Dear colleague,

Consider a thin slice cut across a copper film on SiO₂, with copper (solid 1) at $y>0$ and oxide (solid 2) at $y<0$. Its faces and long edges are free, and uniform end tractions $\sigma_1,\sigma_2$ pull the layers along $x$. I take plane stress, $\sigma_{zz}=0$, and ask which ratio $\sigma_1/\sigma_2$ leaves the stress uniform in each bonded layer.

Copper is modelled as an isotropic polycrystal. Compiled room-temperature values (D. N. Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. With $K=(C_{11}+2C_{12})/3$, I assume the Voigt–Reuss mean

$$\mu_1=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}5+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right],\quad \nu_1=\frac{3K-2\mu_1}{6K+2\mu_1}.$$

For the model oxide I assume $E_2=$ 70 GPa and $\nu_2=$ 0.17. In both solids $E=2\mu(1+\nu)$.

Without body force or misfit strain, each solid has analytic functions $\varphi,\psi$ of $z=x+iy$ with $\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\varphi'$ and

$$F=\varphi+z\overline{\varphi'}+\overline\psi,\qquad 2\mu(u+iv)=(\kappa+1)\varphi-F.$$

Along an arc with its normal to the right, $dF=i(t_x+it_y)\,ds$.

**Wrong attempt**

Uniform tension has $\varphi=\sigma z/4$, $\psi=-\sigma z/2$, so $F=0$ on $y=0$ and $\varepsilon_{xx}=(\kappa+1)\sigma/8\mu$. Insert $\kappa=3-4\nu$ and equate the strains:

$$\frac{\sigma_1}{\sigma_2}=\frac{\mu_1(1-\nu_2)}{\mu_2(1-\nu_1)}.$$

This gives 2.01, which is wrong.

**Symptom**

The attempt implies $\varepsilon_{xx}=(1-\nu^2)\sigma/E$. Hooke's law for uniaxial stress demands $\sigma/E$.

**Faulty line**

The fault is $\kappa=3-4\nu$, which belongs to $\varepsilon_{zz}=0$. Differentiating the displacement gives

$$2\mu(\varepsilon_{xx}+\varepsilon_{yy})=\tfrac12(\kappa-1)(\sigma_{xx}+\sigma_{yy}).$$

For $\sigma_{zz}=0$, Hooke's law gives $\varepsilon_{xx}+\varepsilon_{yy}=(1-\nu)(\sigma_{xx}+\sigma_{yy})/E$. Hence $\kappa=(3-\nu)/(1+\nu)$.

**Mended derivation**

Across a bonded interface the displacement is continuous, and so is $F$ once its free constants are matched. Therefore

$$\frac{\kappa_1+1}{\mu_1}\varphi_1-\frac{\kappa_2+1}{\mu_2}\varphi_2=\left(\frac1{\mu_1}-\frac1{\mu_2}\right)F.$$

Let $D=\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)$ and multiply by $2\mu_1\mu_2/D$:

$$(1-\alpha)\varphi_1-(1+\alpha)\varphi_2=(\beta-\alpha)F,$$

$$\alpha=\frac{\mu_1(\kappa_2+1)-\mu_2(\kappa_1+1)}D,\quad \beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}D.$$

Prescribed tractions fix $F$ on each boundary up to a constant. Around a hole with no net force $F$ returns to its value. Single-valued displacement then makes $\varphi$ return too, or, if the interface meets the hole, imposes the relation above on each interface segment. No other modulus enters, so the in-plane stress depends on the moduli through $\alpha$ and $\beta$, not separately on $\mu_1/\mu_2,\nu_1,\nu_2$. A net force on a hole within one solid would give the jump $[\varphi]=[F]/(\kappa+1)$ and bring in $\kappa$ separately.

In our slice $F=0$ on the interface, so

$$\frac{\sigma_1}{\sigma_2}=\frac{1+\alpha}{1-\alpha}=\frac{E_1}{E_2}.$$

**Size of the error**

| | Wrong $\kappa$ | Right $\kappa$ |
|---|---:|---:|
| $\alpha$ | 0.336 | 0.292 |
| $\beta$ | 0.187 | 0.152 |
| $\sigma_1/\sigma_2$ | 2.01 | 1.82 |

The wrong stress ratio exceeds the right one by the factor $(1-\nu_2^2)/(1-\nu_1^2)$, which is an error of 10.2 % in this copper–oxide model.

The wrong stress ratio falls as $\nu_2$ grows and crosses the right one, which stays constant, at $\nu_2=\nu_1=$ 0.345, so the faulty $\kappa$ overestimates the ratio below this value and underestimates it above. Both ratios are plotted against the oxide's Poisson ratio, with $E_2=$ 70 GPa and the copper moduli held fixed.

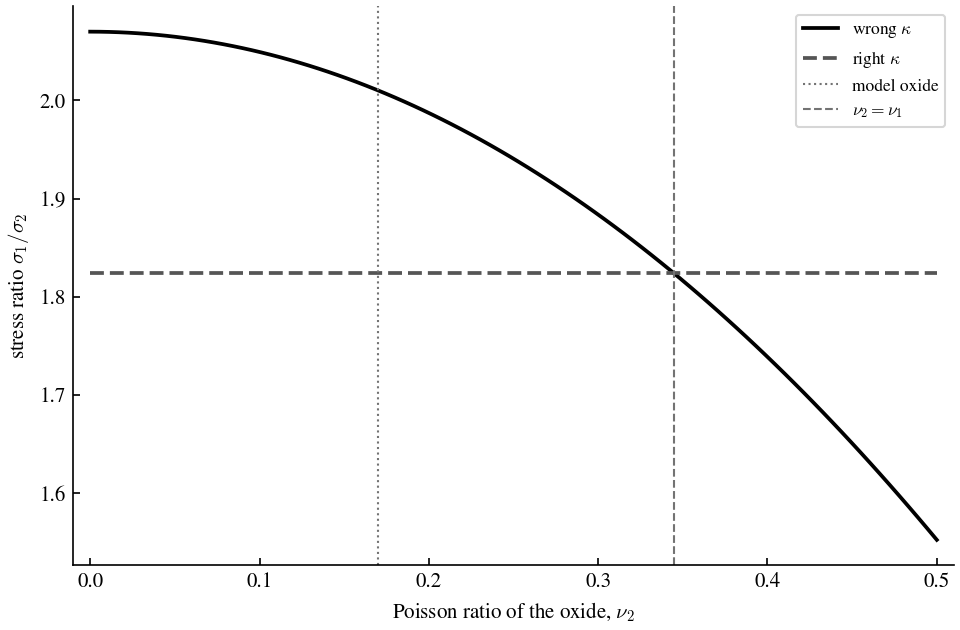

